\section*{Single-orbital selection rule for independent-electron surface hopping}

\subsection*{Statement}

Let $N_e$ spinless electrons move independently at nuclear positions $R$, with the Hamiltonian
\begin{equation}
H(R)=U_0(R)+\sum_{i=1}^{N_e}h_i(R),\qquad h(R)\,|j\rangle=\varepsilon_j(R)\,|j\rangle .
\label{eq:H}
\end{equation}
The function $U_0$ contains no electronic operator. The orbitals $|j\rangle$ are real, orthonormal and smooth in $R$, and their energies are non-degenerate. Let $J$ and $K$ be Slater determinants of these orbitals, each listed in ascending order of energy, and let $D_{JK}=\langle J|\nabla K\rangle$.

\textbf{1. Selection rule.} $D_{JK}$ vanishes unless $J$ and $K$ differ in one orbital. If $J$ contains $j$ where $K$ contains $k$, then
\begin{equation}
D_{JK}=(-1)^m d_{jk},\qquad
d_{jk}=\langle j|\nabla k\rangle=\frac{\langle j|\nabla h|k\rangle}{\varepsilon_k-\varepsilon_j},
\label{eq:rule}
\end{equation}
where $m$ counts the common occupied orbitals lying between $j$ and $k$.

\textbf{2. Force.} On the surface of $J$ the force is a sum over occupied orbitals,
\begin{equation}
F_J=-\nabla U_0-\sum_{j\in J}\langle j|\nabla h|j\rangle .
\label{eq:force}
\end{equation}

\textbf{3. Discretised band.} Let one orbital couple to a continuum with the hybridisation function $\Gamma(\varepsilon)=2\pi|V(\varepsilon)|^2$, the band states being normalised to $\delta(\varepsilon-\varepsilon')$. A quadrature with nodes $\varepsilon_k$ and weights $w_k$ requires the couplings
\begin{equation}
V_k=\sqrt{\frac{\Gamma(\varepsilon_k)\,w_k}{2\pi}} .
\label{eq:weight}
\end{equation}

\subsection*{Proof of the selection rule and the force}

The product rule turns $|\nabla K\rangle$ into a sum of determinants. In each of them one orbital of $K$ is replaced by its gradient. The overlap with $J$ is the determinant of the matrix of orbital overlaps.

If $J$ and $K$ differ in two or more orbitals, every term of the sum retains an orbital of $K$ that is orthogonal to all orbitals of $J$. Its column is zero, so the term vanishes. If they differ in one orbital, the term that survives has $k$ replaced by $\nabla k$. The other columns are unit vectors, and the determinant reduces to $\langle j|\nabla k\rangle$ when $k$ stands in the slot of $j$. Sorting $K$ into ascending order takes $m$ interchanges and gives the factor $(-1)^m$. For $J=K$ the sum is $\sum_{l}\langle l|\nabla l\rangle=0$, because the orbitals are real and normalised.

Differentiating $h|k\rangle=\varepsilon_k|k\rangle$ and projecting on $\langle j|$ with $j\neq k$ gives
\begin{equation}
\langle j|\nabla h|k\rangle+\varepsilon_j\langle j|\nabla k\rangle=\varepsilon_k\langle j|\nabla k\rangle ,
\end{equation}
which is the quotient in \eqref{eq:rule}. With $j=k$ the same step gives $\nabla\varepsilon_j=\langle j|\nabla h|j\rangle$. Since $E_J=U_0+\sum_{j\in J}\varepsilon_j$, equation \eqref{eq:force} follows.

For hopping, expand the electronic state as $\sum_K c_K|K\rangle$ along a trajectory with velocity $\dot R$. The Schr\"odinger equation then reads
\begin{equation}
\dot c_J=-\frac{i}{\hbar}E_Jc_J-\sum_K \dot R\cdot D_{JK}\,c_K .
\end{equation}
The population flux from $J$ to $K$ is therefore $2\,\mathrm{Re}(c_J^*c_K\,\dot R\cdot D_{JK})$. A fewest-switches hop, whose probability is the positive part of this flux times the time step divided by $|c_J|^2$, changes one orbital at a time.

\subsection*{Model: a Li atom on a ten-site Al chain}

The Li atom is represented by one orbital of fixed energy $\varepsilon_a$, and each Al site by one orbital of energy zero. Neighbouring Al sites are joined by the matrix element $-t$. The Li orbital couples to the end site alone, by $V(z)=V_0e^{-(z-z_0)/\lambda}$, where $z$ increases away from the chain. The basis is orthonormal and independent of $z$. The parameters are assumed: $t$ = 0.8 eV, $V_0$ = 0.2 eV, $\varepsilon_a$ = 0.05 eV and $\lambda$ = 1.0 \AA. All results below are those of this model at $z=z_0$, with five spinless electrons in the eleven orbitals.

With $N=10$ and $\theta_k=k\pi/(N+1)$, the chain has the levels $\varepsilon_k=-2t\cos\theta_k$. The matching continuum is the semi-infinite chain. Its states $\sqrt{2/\pi}\,\sin(n\theta)$ on site $n$ are normalised to $\delta(\theta-\theta')$. Dividing the end-site density by $d\varepsilon/d\theta=2t\sin\theta$ gives
\begin{equation}
\Gamma(\varepsilon)=2\pi V^2\,\frac{(2/\pi)\sin^2\theta}{2t\sin\theta}=\frac{2V^2}{t}\sin\theta,\qquad \varepsilon=-2t\cos\theta .
\label{eq:gamma}
\end{equation}

Let an eigenorbital $j$ have the amplitude $a_j$ on Li and $c_{qj}$ on band level $q$. The Li row of the eigenvalue equation is $\sum_qV_qc_{qj}=(\varepsilon_j-\varepsilon_a)a_j$. Every $V_q$ scales as $e^{-z/\lambda}$, so
\begin{equation}
\langle j|\partial_zh|k\rangle=-\frac{1}{\lambda}\,a_ja_k\,(\varepsilon_j+\varepsilon_k-2\varepsilon_a).
\label{eq:element}
\end{equation}
Equations \eqref{eq:rule} and \eqref{eq:force} become
\begin{equation}
d_{jk}=-\frac{a_ja_k(\varepsilon_j+\varepsilon_k-2\varepsilon_a)}{\lambda(\varepsilon_k-\varepsilon_j)},\qquad
F_{\mathrm{el}}=\frac{2}{\lambda}\sum_{j\in J}a_j^2(\varepsilon_j-\varepsilon_a),
\label{eq:working}
\end{equation}
where $F_{\mathrm{el}}$ is the force without $-\partial_zU_0$. The quantities sought are $F_{\mathrm{el}}$ in the ground determinant $\{1,2,3,4,5\}$ and the magnitude of its coupling to $\{1,2,3,4,6\}$, which is $|d_{56}|$.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong, and so are its two numerical answers.} The band is represented by its ten levels $\varepsilon_k$. Since $\Gamma=2\pi|V(\varepsilon)|^2$, the coupling to each level is taken as the value of $V(\varepsilon)$ at that level:
\begin{equation}
V_k^{\mathrm{wrong}}=\sqrt{\frac{\Gamma(\varepsilon_k)}{2\pi}}\qquad\text{(wrong)} .
\label{eq:wrong}
\end{equation}
All energies are entered as plain numbers of eV. Diagonalising the resulting matrix and inserting its eigenorbitals in \eqref{eq:working} gives

\begin{itemize}
\item $|d_{56}|$ = 0.305 \AA$^{-1}$ (wrong);
\item $F_{\mathrm{el}}$ = −0.166 eV/\AA\ (wrong).
\end{itemize}

\subsection*{Symptom}

The ten chain states form an orthonormal basis of the ten sites, and Li couples to one site with strength $V$. The couplings must therefore obey the sum rule
\begin{equation}
\sum_{k=1}^{N}V_k^2=V^2 .
\label{eq:sumrule}
\end{equation}
Equation \eqref{eq:wrong} breaks it. Let $u$ be the energy unit in which the numbers were entered. With \eqref{eq:gamma} and $\sum_{k=1}^{N}\sin\theta_k=\cot[\pi/(2N+2)]$,
\begin{equation}
\frac{1}{V^2}\sum_{k=1}^{N}\left(V_k^{\mathrm{wrong}}\right)^2=\frac{u}{\pi t}\cot\frac{\pi}{2(N+1)} .
\label{eq:symptom}
\end{equation}
For $u$ = 1 eV and ten levels this ratio is 2.77 instead of 1. Two further signs point to the cause:

\begin{itemize}
\item The ratio depends on the unit. Entering the same energies in hartree gives 75.3.
\item The ratio grows without bound as levels are added. Twenty levels in eV give 5.31, although the Li atom and its bond to the end site are unchanged.
\end{itemize}

\subsection*{Faulty line}

The fault is in \eqref{eq:wrong}. The function $V(\varepsilon)$ is a matrix element with a state normalised to $\delta(\varepsilon-\varepsilon')$ and has the dimension of the square root of an energy. The matrix element $V_k$ belongs to a state of unit norm and has the dimension of an energy. Equating the two omits $\sqrt{w_k}$, and reading the result as a number of eV sets every weight to 1 eV.

\subsection*{Mended derivation}

For discrete levels the eigenvalue equation has the rows
\begin{equation}
(E-\varepsilon_k)c_k=V_ka,\qquad (E-\varepsilon_a)a=\sum_kV_kc_k .
\end{equation}
Eliminating $c_k$ for $a\neq0$ and $E\neq\varepsilon_k$ gives $E-\varepsilon_a=\Delta_N(E)$ with
\begin{equation}
\Delta_N(E)=\sum_k\frac{V_k^2}{E-\varepsilon_k} .
\label{eq:discrete}
\end{equation}
For the continuum and $E$ outside the band, the same elimination gives an integral, which the quadrature turns into a weighted sum:
\begin{equation}
\Delta(E)=\int\frac{\Gamma(\varepsilon)}{2\pi}\,\frac{d\varepsilon}{E-\varepsilon}
\;\longrightarrow\;\sum_k w_k\,\frac{\Gamma(\varepsilon_k)}{2\pi}\,\frac{1}{E-\varepsilon_k} .
\label{eq:continuum}
\end{equation}
The sums in \eqref{eq:discrete} and \eqref{eq:continuum} agree for all such $E$ when their residues at each $\varepsilon_k$ agree. Hence $V_k^2=w_k\Gamma(\varepsilon_k)/2\pi$, which is \eqref{eq:weight} with the phase of each band state chosen so that $V_k\geq0$.

For the chain, the nodes are evenly spaced in $\theta$ by $\pi/(N+1)$. The weights in energy are therefore
\begin{equation}
w_k=\frac{d\varepsilon}{d\theta}\bigg|_{\theta_k}\frac{\pi}{N+1}=\frac{2\pi t}{N+1}\sin\theta_k ,
\end{equation}
and \eqref{eq:weight} with \eqref{eq:gamma} yields
\begin{equation}
V_k=V\sqrt{\frac{2}{N+1}}\,\sin\theta_k .
\label{eq:mended}
\end{equation}
This is $V$ times the end-site amplitude of the normalised chain state $\sqrt{2/(N+1)}\,\sin(n\theta_k)$. The weighted couplings thus reproduce the ten-site chain itself, and the sum rule \eqref{eq:sumrule} holds. At $E=3t$ the weighted sum is 0.382 $V^2/t$, and the integral over the semi-infinite chain is 0.382 $V^2/t$.

\subsection*{Size of the error}

Diagonalising the same eleven-orbital matrix with \eqref{eq:mended} and using \eqref{eq:working} gives the correct values for the model.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Weight omitted & Weight kept & Ratio \\
\hline
$\sum_kV_k^2/V^2$ & 2.77 & 1 & 2.77 \\
$\varepsilon_6-\varepsilon_5$ (eV) & 0.305 & 0.290 & 1.05 \\
$|d_{56}|$ (\AA$^{-1}$) & 0.305 & 0.255 & 1.20 \\
$F_{\mathrm{el}}$ (eV/\AA) & −0.166 & −0.0738 & 2.25 \\
\hline
\end{tabular}
\end{center}

The negative sign of $F_{\mathrm{el}}$ means that the electronic force pulls Li towards the chain. Omitting the weight overstates the magnitude of this force by 125 per cent and that of the derivative coupling by 19.6 per cent. At equal amplitudes and velocity the hopping flux is proportional to $D_{JK}$, so the magnitude of the flux between these two determinants is overstated by the same percentage as the coupling.

The gap between the forces with the weight omitted and with the weight kept widens as $V_0$ grows. The curves show $F_{\mathrm{el}}$ in the ground determinant at $z=z_0$, with $t$ = 0.8 eV, $\varepsilon_a$ = 0.05 eV and $\lambda$ = 1.0 \AA\ held fixed and, for the wrong couplings, $u$ = 1 eV. The vertical line marks the value $V_0$ = 0.2 eV used in the table.

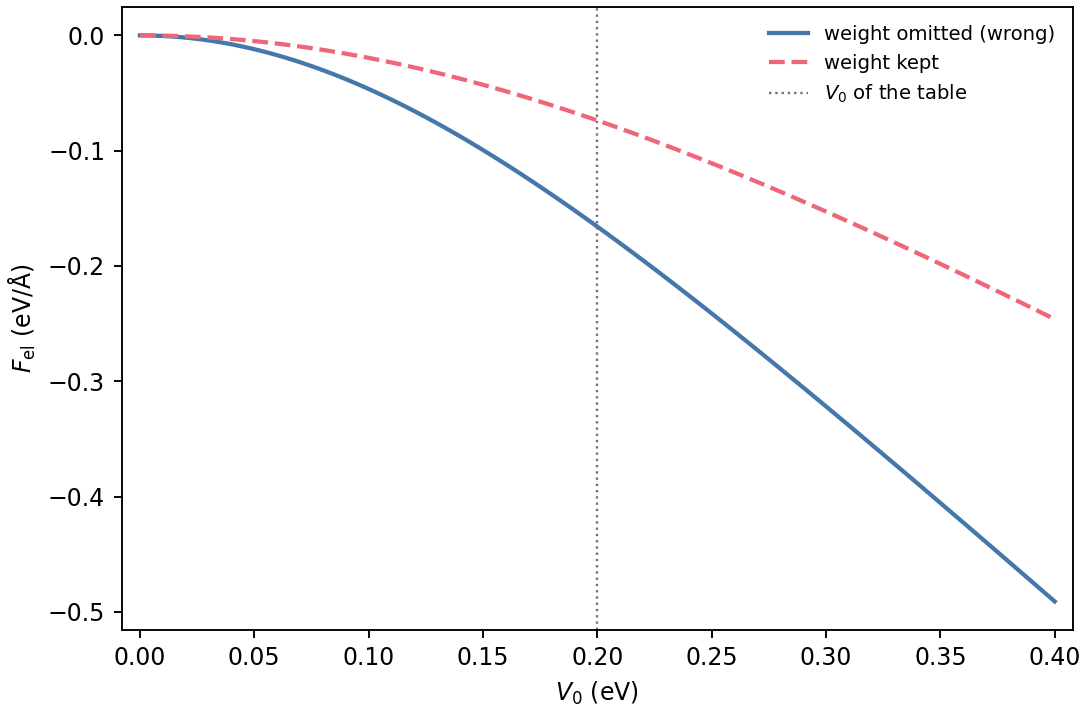

